# Appendix: The transition of continuous order on the finite Cayley tree

## 1. Model and statement

A Cayley tree of height $L$ is grown from a root at height $L$ by joining each site at height $n\ge1$ to $g$ new sites at height $n-1$. The branching number is an integer $g\ge2$, and a site between root and boundary has $z=g+1$ neighbours. Height $n$ holds $g^{L-n}$ sites, so the tree has $N_L=(g^{L+1}-1)/(g-1)$ sites. The fraction on the boundary, at height $0$, tends to $(g-1)/g$.

Each site carries an Ising spin $\sigma_i=\pm1$, and the boundary spins are free. With a coupling $J>0$, $K=J/k_BT$, and a uniform field $h$ measured in units of $k_BT$, the partition function is

$$Z_L(h)=\sum_{\{\sigma\}}\exp\Big(K\sum_{\langle ij\rangle}\sigma_i\sigma_j+h\sum_i\sigma_i\Big).\tag{1}$$

Let $Y_n^{\sigma}$ be the same sum for a tree of height $n$ with its root spin fixed at $\sigma$. The $g$ branches below the root are then independent, so

$$Y_0^{\sigma}=e^{h\sigma},\qquad Y_{n+1}^{\sigma}=e^{h\sigma}\big(e^{K\sigma}Y_n^{+}+e^{-K\sigma}Y_n^{-}\big)^g,\qquad Z_n=Y_n^{+}+Y_n^{-}.\tag{2}$$

For real $h$ this gives $|\ln Z_{n+1}-g\ln Z_n|\le\ln2+gK+|h|$. Hence $g^{-L}\ln Z_L$ converges, and the free energy per site $f$, boundary included, exists. We write

$$-\frac{f}{k_BT}=\lim_{L\to\infty}\frac{\ln Z_L}{N_L}=\ln(2\cosh K)+\phi(h).\tag{3}$$

The function $\phi$ is even and convex. The magnetisation per site is $m=\phi'(h)$, the spontaneous magnetisation is $m_0=\phi'(0^+)$, and the reduced susceptibility $\chi$ is the limit of $2[\phi(h)-\phi(0)]/h^2$ as $h\to0$. In each of these the limit $L\to\infty$ is taken first. We abbreviate

$$t=\tanh K,\qquad\lambda=gt,\qquad S_n=\sum_{k=0}^{n}\lambda^k,\qquad\kappa=\frac{\ln g}{\ln\lambda}.\tag{4}$$

The Bethe temperature $T_B$ is defined by $\lambda=1$. The exponent $\kappa$ is used for $T<T_B$, where $1<\lambda<g$, and there we also put $b=\lambda/(\lambda-1)$. Inserting $S_n=(\lambda^{n+1}-1)/(\lambda-1)$ and adding three geometric series gives

$$(g-1)(1-t^2)\sum_{n=0}^{\infty}\frac{S_n^2}{g^{n+1}}=\frac{(1+t)^2}{1-gt^2}\qquad(gt^2<1).\tag{5}$$

The case $\lambda=1$ follows by continuity. For $gt^2\ge1$, that is $\lambda^2\ge g$, the series diverges.

The result has four parts.

1. In zero field $f=-k_BT\ln(2\cosh K)$, which is analytic at every $T>0$.
2. For $T<T_B$ the field dependence contains a singular term of order $|h|^\kappa$. If $\kappa$ is not an integer, its amplitude is a periodic function of $\ln|h|$. If $\kappa$ is an even integer, the term is of order $h^\kappa\ln(1/|h|)$.
3. The susceptibility is $(1+t)^2/(1-gt^2)$ for $gt^2<1$ and is infinite for $gt^2\ge1$. The threshold corresponds to $\kappa=2$.
4. There is no spontaneous magnetisation at any $T>0$.

As $T$ falls from $T_B$ to zero, $\kappa$ falls continuously from $\infty$ to $1$. The order of the singularity at $h=0$ thus takes every value above $1$, which is the meaning of a transition of continuous order.

## 2. First route: linearising the flow of the effective field

### The free energy as a sum over heights

For real $h$ both $Y_n^{\pm}$ are positive, and we can write $Y_n^{\sigma}=\exp(a_n+x_n\sigma)$. The number $x_n$ is the effective field on a spin at height $n$ after all spins below it have been summed. Summing one such spin, whose upper neighbour is $\sigma$, gives $2\cosh(x+K\sigma)=2\cosh K\,\exp[w(x)+u(x)\sigma]$. The ratio and the product of the cases $\sigma=\pm1$ determine

$$u(x)=\operatorname{artanh}(t\tanh x),\qquad w(x)=\tfrac12\ln\big[1+(1-t^2)\sinh^2x\big].\tag{6}$$

Equation (2) becomes

$$x_{n+1}=h+g\,u(x_n),\qquad a_{n+1}=g\,[a_n+\ln(2\cosh K)+w(x_n)],\tag{7}$$

with $x_0=h$ and $a_0=0$. Solving the linear recursion for $a_n$ yields

$$\ln Z_L=(N_L-1)\ln(2\cosh K)+\sum_{n=0}^{L-1}g^{L-n}w(x_n)+\ln(2\cosh x_L).$$

Since $|u|<K$, the fields obey $|x_n|\le|h|+gK$, and the last term drops out on division by $N_L$. Therefore

$$\phi(h)=(g-1)\sum_{n=0}^{\infty}\frac{w(x_n)}{g^{n+1}}.\tag{8}$$

At $h=0$ every $x_n$ vanishes and $w(0)=0$. Thus $\phi(0)=0$, which is part 1.

### Magnetisation and susceptibility

Differentiating (6) gives

$$u'(x)=\frac{t}{1+(1-t^2)\sinh^2x},\qquad w''(x)=\tfrac12\big[\operatorname{sech}^2(x+K)+\operatorname{sech}^2(x-K)\big].\tag{9}$$

Because $0<u'\le t$, we have $0<x_n\le hS_n$ for $h>0$, and $x_n/h\to S_n$ as $h\to0$ at fixed $n$. Also $w'(0)=0$, $w''(0)=1-t^2$, $|w'|\le1$ and $0<w''\le1$, so $w$ is bounded both by $|x|$ and by $x^2/2$.

Divide (8) by $h$. Each term tends to zero with $h$ and is bounded by $(g-1)g^{-n-1}S_n$. These bounds have a finite sum, because $\lambda<g$. Dominated convergence gives $m_0=0$, which is part 4.

Now divide (8) by $h^2/2$. The terms tend to those of the series (5) and are bounded by $(g-1)g^{-n-1}S_n^2$. For $gt^2<1$, dominated convergence shows that $\chi$ equals the right side of (5). For $gt^2\ge1$ the terms are non-negative and their limits have an infinite sum, so $\chi=\infty$ by Fatou's lemma. This is part 3.

For $\lambda<1$, choose a complex disc $|x|\le r$ on which $u$ and $w$ are analytic and $g|u'|\le\gamma<1$. If $|h|\le(1-\gamma)r$, all $x_n$ stay in this disc and (8) converges uniformly. Above $T_B$ the function $\phi$ is therefore analytic at $h=0$.

### The scaling variable

Let $\lambda>1$. By the implicit function theorem, the map $x\mapsto h+g\,u(x)$ has a fixed point $x^*(h)=-h/(\lambda-1)+O(h^3)$ that is analytic and odd in $h$. Its multiplier is $\Lambda(h)=g\,u'(x^*)=\lambda+O(h^2)$, so the fixed point is repelling for small $h$.

Koenigs' linearisation theorem applies to an analytic map at a repelling fixed point. It provides a function $X(y,h)$, analytic in both arguments near the origin, with

$$X(\Lambda y,h)=h+g\,u\big(X(y,h)\big),\qquad X(0,h)=x^*,\qquad\partial_yX(0,h)=1.\tag{10}$$

Repeated use of the first equation extends $X$ to all real $y$, with $|X|\le|h|+gK$. Since $u$ is odd, $X(-y,-h)=-X(y,h)$.

Define the scaling variable $\xi(h)$ by $X(\xi,h)=x_0=h$. It is analytic and odd. To first order $\xi=h-x^*$, so $\xi=bh+O(h^3)$. The whole sequence of effective fields is now $x_n=X(\Lambda^n\xi,h)$. With $W(y,h)=w(X(y,h))$, equation (8) reads

$$\phi(h)=\frac{g-1}{g}\sum_{n=0}^{\infty}g^{-n}\,W(\Lambda^n\xi,h).$$

The function $W$ is bounded for real $y$ and has a convergent expansion $W=\sum_jW_j(h)\,y^j$ near $y=0$.

### The singular term

Suppose that $\kappa$ is not an integer, and let $p$ be its integer part. Then $\Lambda^p<g<\Lambda^{p+1}$ for small $h$. Define

$$R(y,h)=W(y,h)-\sum_{j=0}^{p}W_j(h)\,y^j.$$

This remainder is $O(y^{p+1})$ at small $y$ and $O(y^p)$ at large $y$. The series $\sum_ng^{-n}R(\Lambda^n\xi,h)$ therefore converges both as $n\to+\infty$ and as $n\to-\infty$.

Each subtracted power, with $j\le p$, gives a geometric series over $n\ge0$ whose sum is $W_j\xi^j/(1-\Lambda^j/g)$. In the sum over $R$ we add and subtract the terms with $n<0$. For those terms the Taylor series of $R$ may be used, and a power $j>p$ contributes

$$-W_j\xi^j\sum_{k=1}^{\infty}\Big(\frac{g}{\Lambda^j}\Big)^k=\frac{W_j\xi^j}{1-\Lambda^j/g}.$$

The two kinds of power give the same expression, so

$$\sum_{n=0}^{\infty}g^{-n}W(\Lambda^n\xi,h)=\sum_{j=0}^{\infty}\frac{W_j(h)\,\xi^j}{1-\Lambda^j/g}+\sum_{n=-\infty}^{\infty}g^{-n}R(\Lambda^n\xi,h).\tag{11}$$

The denominators stay away from zero. The first sum on the right is thus analytic and even in $h$, and after multiplication by $(g-1)/g$ we call it $\phi_{\rm reg}$.

For the second sum take $h>0$ and put $\kappa_h=\ln g/\ln\Lambda$, so that $g^{-n}=\xi^{\kappa_h}(\Lambda^n\xi)^{-\kappa_h}$. The sum becomes

$$\xi^{\kappa_h}\sum_{n=-\infty}^{\infty}(\Lambda^n\xi)^{-\kappa_h}R(\Lambda^n\xi,h).$$

Replacing $\xi$ by $\Lambda\xi$ in this series shifts $n$ by one. The series is therefore a function of $\ln\xi/\ln\Lambda$ with period $1$, and uniform convergence makes it continuous in that variable and in $h$.

As $h\to0$, both $(\kappa_h-\kappa)\ln\xi$ and $\ln\xi/\ln\Lambda-\ln(bh)/\ln\lambda$ are $O(h^2\ln h)$. We may thus replace $\Lambda$ by $\lambda$ and $\xi$ by $bh$ in the leading term. Using the evenness of $\phi$,

$$\phi(h)=\phi_{\rm reg}(h)+|h|^\kappa\,[A(h)+o(1)],\qquad A(h)=\frac{g-1}{g}\,b^\kappa\sum_{n=-\infty}^{\infty}\frac{R(y_n,0)}{y_n^{\kappa}},\tag{12}$$

where $y_n=\lambda^nb|h|$. The amplitude satisfies $A(\lambda h)=A(h)$. This is the form stated in part 2.

For $1<\kappa<2$ the subtracted coefficients $W_0(0)$ and $W_1(0)$ vanish. Then $R(y,0)=w(X(y,0))$ is positive for $y>0$, and $A>0$. Since $\phi_{\rm reg}=O(h^2)$, the singular term is the leading field dependence in this range.

## 3. Second route: counting the zeros of the partition function

### Zero field

A tree has no loops, so a configuration is specified by the root spin and the $N_L-1$ bond variables $\sigma_i\sigma_j$. At $h=0$ these are independent, each with mean $t$. It follows that $Z_L(0)=2(2\cosh K)^{N_L-1}$, which is part 1. It also follows that $\langle\sigma_i\sigma_j\rangle=t^d$ for two sites $d$ bonds apart.

To sum the correlations, group the ordered pairs by the highest site on the path that joins them. For a site at height $n$, the sum of $t^d$ over that site and all sites descending from it is $S_n$. The square $S_n^2$ counts the pairs whose path has its top there. It also counts pairs lying in one and the same branch, with total weight $gt^2S_{n-1}^2$, and these must be removed. With $S_{-1}=0$, the zero-field variance of the total spin per site is

$$\chi_L=\frac1{N_L}\sum_{n=0}^{L}g^{L-n}\big(S_n^2-gt^2S_{n-1}^2\big)=\frac1{N_L}\Big[S_L^2+(1-t^2)\sum_{n=0}^{L-1}g^{L-n}S_n^2\Big].\tag{13}$$

For $gt^2<1$ this tends to the value (5). Here $h\to0$ has been taken before $L\to\infty$; the argument following (20) shows that the two limits can be exchanged.

### Locating the zeros

Put $h=i\theta$ with $\theta\ge0$. Then $Y_n^-$ is the complex conjugate of $Y_n^+$, and we write $Y_n^{\pm}=r_ne^{\pm i\psi_n}$. The bracket in (2) for $\sigma=+1$ equals $2r_n\cosh K\,(\cos\psi_n+it\sin\psi_n)$, which does not vanish. Let $v(\psi)$ be the continuous argument of $\cos\psi+it\sin\psi$, with $v(0)=0$. The phases obey

$$\psi_0=\theta,\qquad\psi_{n+1}=\theta+g\,v(\psi_n),\qquad Z_L(i\theta)=2r_L\cos\psi_L.\tag{14}$$

With $\epsilon=e^{-2K}=(1-t)/(1+t)$, the number $\cos\psi+it\sin\psi$ is a positive multiple of $e^{i\psi}(1+\epsilon e^{-2i\psi})$. Hence

$$v(\psi)=\psi-\arctan\frac{\epsilon\sin2\psi}{1+\epsilon\cos2\psi},\qquad v'(\psi)=\frac{t}{1-(1-t^2)\sin^2\psi}.\tag{15}$$

The function $v$ is increasing, leaves every multiple of $\pi/2$ fixed, and satisfies $|v(\psi)-\psi|\le\arcsin\epsilon$.

As $\theta$ runs from $0$ to $\pi$, the phase $\psi_L$ rises monotonically from $0$ to $\pi N_L$, and $\cos\psi_L$ vanishes $N_L$ times. Since $e^{N_Lh}Z_L$ is a polynomial of degree $N_L$ in $e^{2h}$, these points and their translates by $i\pi$ are all the zeros.

Let $\nu_L(\theta)$ be the number of zeros between $0$ and $i\theta$, divided by $N_L$. It differs from $\psi_L/(\pi N_L)$ by at most $1/(2N_L)$. By (14), the increment of $g^{-k}\psi_k$ in one step is $g^{-k-1}\theta+g^{-k}[v(\psi_k)-\psi_k]$. Summing the increments from any index $n$ onwards shows that $\nu_L$ has the limit

$$\nu(\theta)=\frac{g-1}{\pi g^{n+1}}\Big[\psi_n+\frac{\theta}{g-1}+\rho_n\Big],\qquad|\rho_n|\le\frac{g\arcsin\epsilon}{g-1}.\tag{16}$$

### The number of zeros near the origin

Let $\lambda>1$ and $0<\theta<\pi/2$. From (15), $t\le v'\le t+(1-t^2)\psi^2/t$. Integration gives, for $\psi\ge0$,

$$t\psi\le v(\psi)\le t\psi\,(1+c\psi^2),\qquad c=\frac{1-t^2}{3t^2}.$$

The lower bound implies $\psi_{k+1}\ge\lambda\psi_k$. There is thus a first index $n\ge1$ with $\psi_n\ge\pi/2$, which we call the threshold index. The earlier phases satisfy $\psi_k<(\pi/2)\lambda^{k+1-n}$.

Each step obeys $\theta+\lambda\psi_k\le\psi_{k+1}\le(\theta+\lambda\psi_k)(1+c\psi_k^2)$. The product of the factors $1+c\psi_k^2$ over $k<n$ is at most $\exp(c\sum_k\psi_k^2)$, and the sum is bounded by a geometric series. Therefore

$$\theta S_n\le\psi_n\le C\,\theta S_n,\qquad C=\exp\frac{\pi^2c}{4(1-\lambda^{-2})}.\tag{17}$$

Combining $\pi/2\le\psi_n$ with $S_n<b\lambda^n$, and using $\theta\lambda^{n-1}\le\psi_{n-1}<\pi/2$, we find

$$\frac{\pi}{2Cb}<\theta\lambda^n<\frac{\pi\lambda}{2}.\tag{18}$$

Beyond the threshold we use the facts that $v$ is increasing and fixes the multiples of $\pi/2$. Induction from $\psi_n\ge\pi/2$ gives a lower bound, and induction from $\psi_{n-1}<\pi/2$ with $\theta<\pi/2$ gives an upper bound:

$$\frac\pi2\,g^{L-n}\le\psi_L\le\frac\pi2\,N_{L-n+1}\qquad(L\ge n).$$

Dividing by $\pi N_L$ shows that $\nu$ lies between $(g-1)g^{-n-1}/2$ and $g^{1-n}/2$. The definition of $\kappa$ means that $g^{-n}=\theta^\kappa(\theta\lambda^n)^{-\kappa}$, so (18) gives

$$c_1\theta^\kappa\le\nu(\theta)\le c_2\theta^\kappa,\qquad c_1=\frac{g-1}{2g^2}\Big(\frac2\pi\Big)^\kappa,\qquad c_2=\frac g2\Big(\frac{2Cb}{\pi}\Big)^\kappa.\tag{19}$$

A bound uniform in $L$ also follows. No zero has been passed if $L<n$, and for $L\ge n$ the number passed is at most $2\psi_L/\pi$. Hence $\nu_L\le g^{1-n}\le2c_2\theta^\kappa$.

On $[0,\pi/2]$ the function $v$ increases with $t$, so lowering $t$ cannot lower the threshold index. The uniform bound for any one $t$ with $\kappa>2$ therefore holds for all smaller $t$ too, including those with $\lambda\le1$.

### From the zeros to the free energy

The function $Z_L(h)$ is even and entire of order one. Hadamard's factorisation theorem gives $Z_L(h)/Z_L(0)=\prod_j(1+h^2/\theta_j^2)$, where $i\theta_j$ runs over the zeros with $\theta_j>0$. We take the logarithm, divide by $N_L$ and integrate by parts. The uniform bound at small $\theta$, together with $\nu_L\le1+\theta/\pi$, permits the limit $L\to\infty$ under the integral:

$$\phi(h)=\int_0^\infty\frac{2h^2\,\nu(\theta)}{\theta\,(\theta^2+h^2)}\,d\theta.\tag{20}$$

Monotone convergence now gives $\chi=4\int_0^\infty\nu\,\theta^{-3}d\theta$. By (19), this is infinite for $\kappa\le2$, that is for $gt^2\ge1$. For $gt^2<1$ the uniform bound shows that it is the limit of $4\int_0^\infty\nu_L\theta^{-3}d\theta=\chi_L$, which (13) has evaluated. This is part 3.

For $T<T_B$, let $q\ge0$ be the integer with $2q<\kappa\le2q+2$. Expanding $h^2/(\theta^2+h^2)$ to $q$ terms with its remainder turns (20) into

$$\phi(h)=2\sum_{j=1}^{q}(-1)^{j-1}h^{2j}\int_0^\infty\frac{\nu\,d\theta}{\theta^{2j+1}}+\phi_s(h),\qquad\phi_s(h)=(-1)^q\int_0^\infty\frac{2h^{2q+2}\,\nu\,d\theta}{\theta^{2q+1}(\theta^2+h^2)}.\tag{21}$$

The coefficients of the polynomial are finite by (19). The range $\theta>\pi/2$ contributes $O(h^{2q+2})$ to $\phi_s$. In the remaining range the kernel is positive, so the bounds (19) can be inserted. For $\kappa<2q+2$, the substitution $\theta=|h|x$ leads to the integral

$$(-1)^q\int_0^\infty\frac{2x^{\kappa-2q-1}}{1+x^2}\,dx=\frac{\pi}{\sin(\pi\kappa/2)}.\tag{22}$$

Consequently

$$\phi_s(h)=\frac{\pi\,D(h)}{\sin(\pi\kappa/2)}\,|h|^\kappa+O(h^{2q+2}),\qquad c_1\le D(h)\le c_2.\tag{23}$$

An even analytic function cannot have a term of this order, since $\kappa$ lies strictly between two consecutive even integers. The singularity is therefore present at every such $\kappa$, odd integers included.

For $\kappa=2q+2$ the integral to be bounded is $\int_0^{\pi/2}\theta\,d\theta/(\theta^2+h^2)=\ln(1/|h|)+O(1)$. Then $(-1)^q\phi_s$ lies between $2c_1$ and $2c_2$ times $h^\kappa\ln(1/|h|)$, up to terms $O(h^\kappa)$. This establishes the orders stated in part 2. The coefficient of $h^{2j}$ in (21) ceases to exist at the temperature $T_{2j}$ where $\kappa=2j$, given by

$$\tanh\frac{J}{k_BT_{2j}}=g^{-1+1/(2j)}.\tag{24}$$

Below $T_B$, every term in (21) vanishes faster than $|h|$, because $\kappa>1$. At and above $T_B$ the susceptibility is finite. In both cases $m_0=0$, which is part 4.

## 4. The low-temperature limit

As $T\to0$, the parameter $\epsilon=e^{-2K}$ tends to zero and

$$\kappa-1=\frac{-\ln t}{\ln\lambda}=\frac{2\epsilon}{\ln g}+O(\epsilon^2).\tag{25}$$

In this section $o(1)$ denotes a quantity that vanishes with $\epsilon$, uniformly in $\theta$ and $h$ over the stated ranges.

For $0<\theta<\pi/2$, evaluate (16) at the threshold index. Since $C\to1$, equation (17) gives $\psi_n=\theta S_n[1+o(1)]$. Since $\psi_n\ge\pi/2$, the ratio $\rho_n/\psi_n$ tends to zero. Finally $S_n+1/(\lambda-1)=b\lambda^n$, with $\lambda\to g$ and $b\to g/(g-1)$. Together these give $\nu=(\theta/\pi)\,t^n[1+o(1)]$.

Now $t=\lambda^{1-\kappa}$, so $t^n=\theta^{\kappa-1}(\theta\lambda^n)^{1-\kappa}$. The last factor tends to $1$ by (18), and

$$\nu(\theta)=\frac{\theta^\kappa}{\pi}\,[1+o(1)].\tag{26}$$

For $\theta\ge\pi/2$, equation (16) with $n=0$ gives $|\nu-\theta/\pi|\le(\arcsin\epsilon)/\pi$. Replacing $\nu$ by $\theta^\kappa/\pi$ in that part of (20) changes $\phi$ by $h^2o(1)$, and $h^2\le|h|^\kappa$ for $|h|\le1$ and $\kappa<2$. We may then use (22) with $q=0$ and $\sin(\pi\kappa/2)\to1$.

The $h$-derivative of the kernel in (20) is $4h\theta/(\theta^2+h^2)^2$. For $h>0$ it is positive and at most $4h/\theta^3$, so the same argument applies to the magnetisation. For $0<h\le1$,

$$\phi=h^\kappa\,[1+o(1)],\qquad m=h^{\kappa-1}\,[1+o(1)].\tag{27}$$

The limits $T\to0$ and $h\to0$ do not commute. At fixed reduced field $h>0$, cooling gives $\phi\to h$ and $m\to1$, so the limiting free energy has the kink of a first-order transition. At fixed $T>0$, removing the field gives $m\to0$. By (25) and (27), the field $h_{1/2}$ at which $m=1/2$ obeys

$$\ln\frac1{h_{1/2}}\sim\frac{\ln2}{\kappa-1}\sim\tfrac12\ln2\,\ln g\;e^{2K}.$$

As an example take $g$ = 3. Then $k_BT_B/J$ = 2.89, $k_BT_4/J$ = 2.12 and $k_BT_2/J$ = 1.52. The table is evaluated at $h=\theta$ = 0.001. The function $\phi$ is summed from (8), with $x_n$ held at $x_{11}$ for $n>11$, and $\nu$ is taken from (16) at $n=13$ without $\rho_n$.

| $K$ | $T/T_B$ | $\kappa$ | $1+2\epsilon/\ln g$ | $\phi/h^\kappa$ | $\pi\nu/\theta^\kappa$ |
|---|---|---|---|---|---|
| 1.5 | 0.231 | 1.0998 | 1.0906 | 1.090 | 1.094 |
| 2.5 | 0.139 | 1.0124 | 1.0123 | 1.009 | 1.008 |
| 3.5 | 0.0990 | 1.0017 | 1.0017 | 1.001 | 1.001 |

Both ratios come closer to $1$ from row to row, in accord with (26) and (27). For the first row, the amplitude series (12), started from $X(y,0)\simeq y$ at $y\le bh$, gives $A$ = 1.091, against $\phi/h^\kappa$ = 1.090 from the full sum.

The order $\kappa$ of the singularity stays close to $1$ at low temperature and then rises ever more steeply, passing $2$ at $T_2/T_B$ = 0.526 and $4$ at $T_4/T_B$ = 0.736 on its way to diverging at $T_B$. The figure shows the exact exponent (4) against $T/T_B$ for $g$ = 3, together with the low-temperature form (25), which follows it while $\kappa-1$ is small and falls below it on warming. Where the exact curve lies on or below the line $\kappa=2$, the susceptibility is infinite although $m_0=0$.

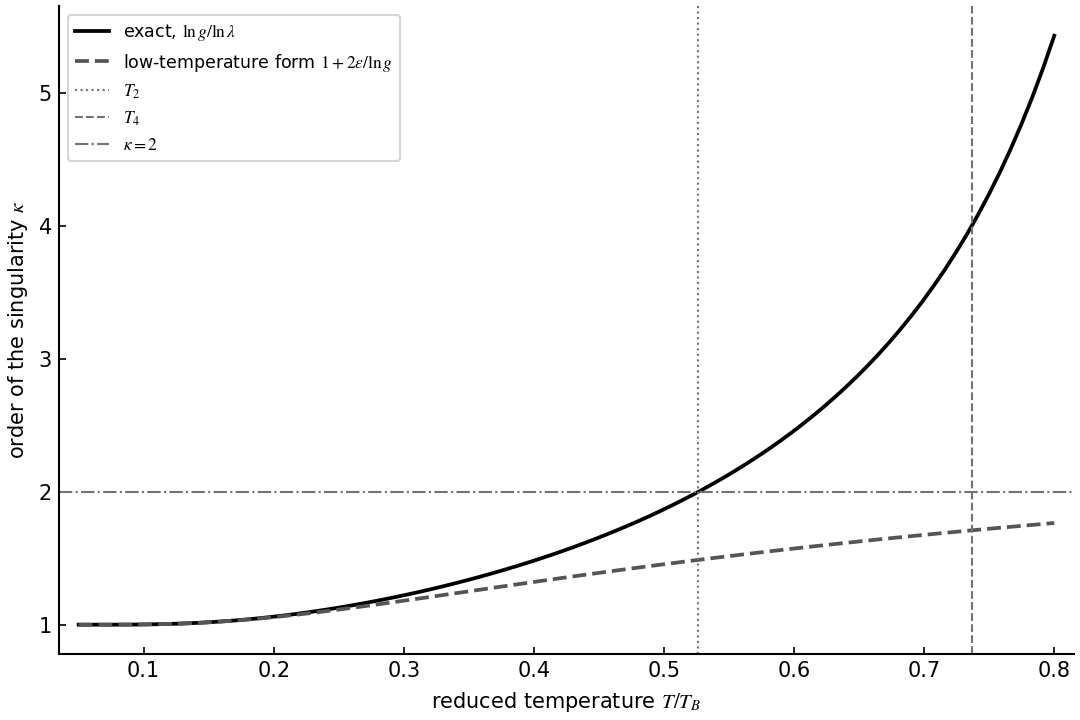

## 5. What each route assumes

**Common premises.** Both routes use a loop-free graph with constant integer branching $g\ge2$, a uniform ferromagnetic coupling and $T>0$. The boundary spins are free, feel the same field as the others, and are counted in $N_L$. Height $n$ therefore carries the weight $(g-1)g^{-n-1}$, which supplies the numerator $\ln g$ of $\kappa$. The limit $L\to\infty$ precedes $h\to0$. The routes share the branch identity (2) and the elementary sum (5), and neither uses a result of the other.

**First route.** The field is real, and the object studied is the orbit of the effective field. Parts 1, 3 and 4 rest on the boundedness of $u$ and on the derivative bounds from (9), and they hold at every $T>0$. The singular term requires in addition:

- analyticity of $u$ and $w$ near zero and a repelling fixed point, $\lambda>1$, which are the conditions for the linearisation (10);
- a non-integer $\kappa$, which keeps the denominators in (11) away from zero;
- the range $1<\kappa<2$ for the proof that the amplitude is positive.

Under these premises it yields the amplitude as an explicit series and shows that it has period $\ln\lambda$ in $\ln|h|$. The denominator $\ln\lambda$ of $\kappa$ enters as the logarithm of the multiplier at the fixed point.

**Second route.** The field is imaginary, and the object studied is the number of zeros. This route requires:

- independent bond variables at $h=0$, for the zero-field free energy and for (13);
- $0<t<1$, so that $v$ is increasing and the phase count finds all the zeros;
- Hadamard's theorem, applied to $Z_L$ as a finite sum of exponentials;
- $\lambda>1$ and the cubic bound on $v$, for the two-sided estimate (19).

It needs no linearising function and places no arithmetic condition on $\kappa$. It yields the order and the sign of the singular term at every $T<T_B$, including the logarithms at even $\kappa$, and it confines the amplitude between bounds. Here $\ln\lambda$ enters as the growth rate of the phase below the threshold index.

**The two combined.** For non-integer $\kappa$, equations (12) and (23) describe the same function. Their polynomial parts through order $h^{2q}$ must agree, and so must their terms of order $|h|^\kappa$. Since $A$ is periodic in $\ln|h|$, it follows that

$$c_1\le\frac{\sin(\pi\kappa/2)}{\pi}\,A(h)\le c_2$$

for all $h\ne0$. The amplitude of the first route therefore has no zeros, and its sign is that of $\sin(\pi\kappa/2)$. By (27), it tends uniformly to $1$ as $\kappa\to1$.